## Shift of the onset temperature of a solid caused by data errors

**Result.** An ideal gas mixture at fixed pressure $P$ and fixed feed is in internal equilibrium and begins to deposit a pure solid c at temperature $T$. Small errors $\delta g_c$, $\delta g_i$ in the standard molar Gibbs energies shift this onset, to first order, by

$$\delta T=\frac{T\left(\delta g_c-\sum_i w_i\,\delta g_i\right)}{\Delta H},\qquad \Delta H=h_c-\sum_i w_i h_i\neq 0 .$$

Here $w_i=(\partial n_i/\partial\nu)_{T,P}$ is the equilibrium change of $n_i$ per mole $\nu$ of solid formula units added to the gas, and $h$ is a standard molar enthalpy.

### Model: silicon from SiCl₄–H₂

The model gas contains SiCl₄, SiHCl₃, HCl and H₂. The feed has SiCl₄ mole fraction $x=$ 0.05, and $P$ equals the standard pressure. With $g=h-Ts$, all $h$, $s$ and $\delta g$ below are assumed. The nominal $h$ and $s$ of Si(s) and H₂ are set to zero, and H₂ has no error.

| Species | $h$ (kJ/mol) | $s$ (J/(mol K)) | $\delta g$ (kJ/mol) | $w_i$ |
|---|---:|---:|---:|---:|
| Si(s) | 0 | 0 | 0.5 | – |
| SiCl₄ | −660 | −130 | −1 | −0.538 |
| SiHCl₃ | −500 | −105 | 2 | 1.54 |
| HCl | −95 | 6 | 0.1 | −2.46 |
| H₂ | 0 | 0 | 0 | 0.462 |

Per mole of feed, let $\xi$ be the extent in moles of SiCl₄ + H₂ ⇌ SiHCl₃ + HCl. At onset,

$$\frac{\xi^2}{(x-\xi)(1-x-\xi)}=e^{-\Delta g_1/RT},\qquad
\frac{\xi^4}{(x-\xi)(1-x-\xi)^2}=e^{-\Delta g_2/RT},$$

where $\Delta g_1$ belongs to this reaction and $\Delta g_2$ to SiCl₄ + 2H₂ ⇌ Si(s) + 4HCl. The solution is $T=$ 1197 K, $\xi=$ 0.0318.

Element balance and a constant first quotient give

$$w_{\mathrm{SiHCl_3}}=u=\frac{4/\xi+1/(x-\xi)+2/(1-x-\xi)}{2/\xi+1/(x-\xi)+1/(1-x-\xi)},$$

$$w_{\mathrm{SiCl_4}}=1-u,\quad w_{\mathrm{HCl}}=u-4,\quad w_{\mathrm{H_2}}=2-u .$$

Hence $\Delta H=$ 180 kJ/mol.

### Wrong attempt

**This attempt is wrong.** "The solid is what appears, so its error alone moves the onset:

$$\delta T=T\,\delta g_c/\Delta H .$$

The shift is 3.32 K."

**Symptom.** Raise the energy zero of silicon by $\varepsilon$ per mole of Si atoms. Then $g$ rises by $\varepsilon$ for Si(s), SiCl₄ and SiHCl₃. Both $\Delta g_1$ and $\Delta g_2$ stay the same, so the onset cannot move. The attempt nevertheless predicts $T\varepsilon/\Delta H$.

**Faulty line.** The attempt sets $\delta\mu_c=0$, where $\mu_c$ is the chemical potential of the solid's formula unit in the gas. This potential depends on the gas data.

### Mended derivation

Let $G(T,P,\nu)$ be the minimum Gibbs energy of the gas after $\nu$ moles of solid have been added to it. Then $\mu_c=\partial G/\partial\nu$, and onset means $g_c=\mu_c$ at $\nu=0$.

1. At the minimum, changes of composition do not contribute to first order, so $\delta G=\sum_i n_i\,\delta g_i$. Differentiation by $\nu$ gives $\delta\mu_c=\sum_i w_i\,\delta g_i$ at fixed $T$.
2. The ideal gas has $H=\sum_i n_i h_i$. The Gibbs–Helmholtz equation, differentiated by $\nu$, gives $\partial(\mu_c/T)/\partial T=-\sum_i w_i h_i/T^2$.
3. For the solid, $\partial(g_c/T)/\partial T=-h_c/T^2$ at fixed $P$. Keeping $(g_c-\mu_c)/T=0$ therefore requires

$$\frac{\delta g_c-\sum_i w_i\,\delta g_i}{T}-\frac{\Delta H}{T^2}\,\delta T=0,$$

which is the stated result. For the shifted silicon zero, $w_{\mathrm{SiCl_4}}+w_{\mathrm{SiHCl_3}}=1$, and the shift vanishes as required.

### Size of the error

The full formula gives $\delta T=$ −19.1 K, against 3.32 K from the solid alone. The wrong value differs from the full one by 22.4 K and has the opposite sign. Solving both onset equations again with the altered data gives a shift of −20.1 K. These values belong to the assumed model.

The plot below shows the shift when every $\delta g$ in the table is multiplied by a common factor $\lambda$, with the feed held at $x=$ 0.05 and $P$ at the standard pressure. The full formula is the tangent at $\lambda=0$ to the shift found by solving the onset equations again, which falls below this line for larger errors of either sign. The line for the solid alone has a slope of the wrong sign, so it fails even for very small errors.

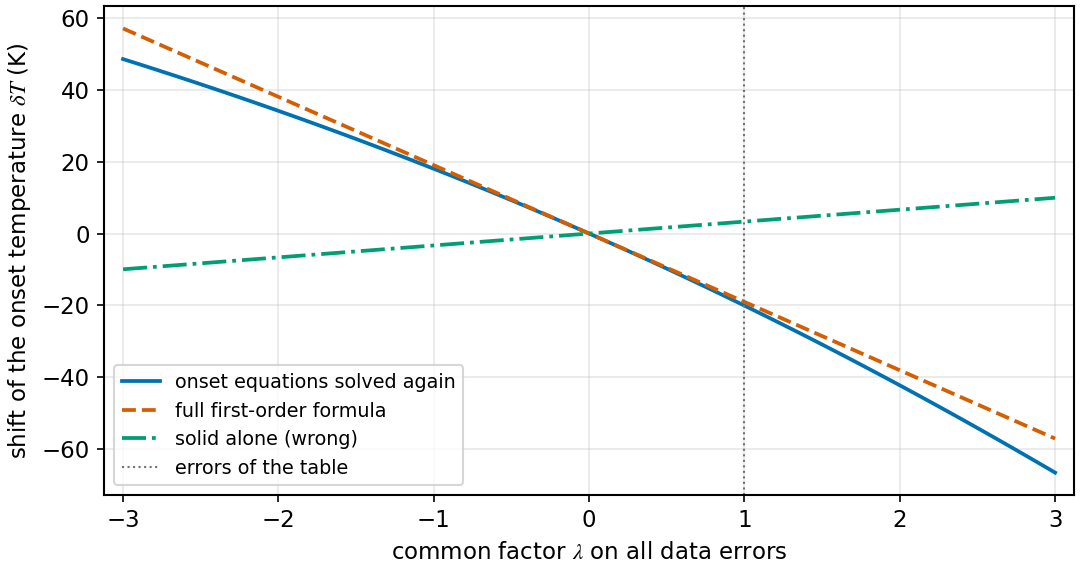

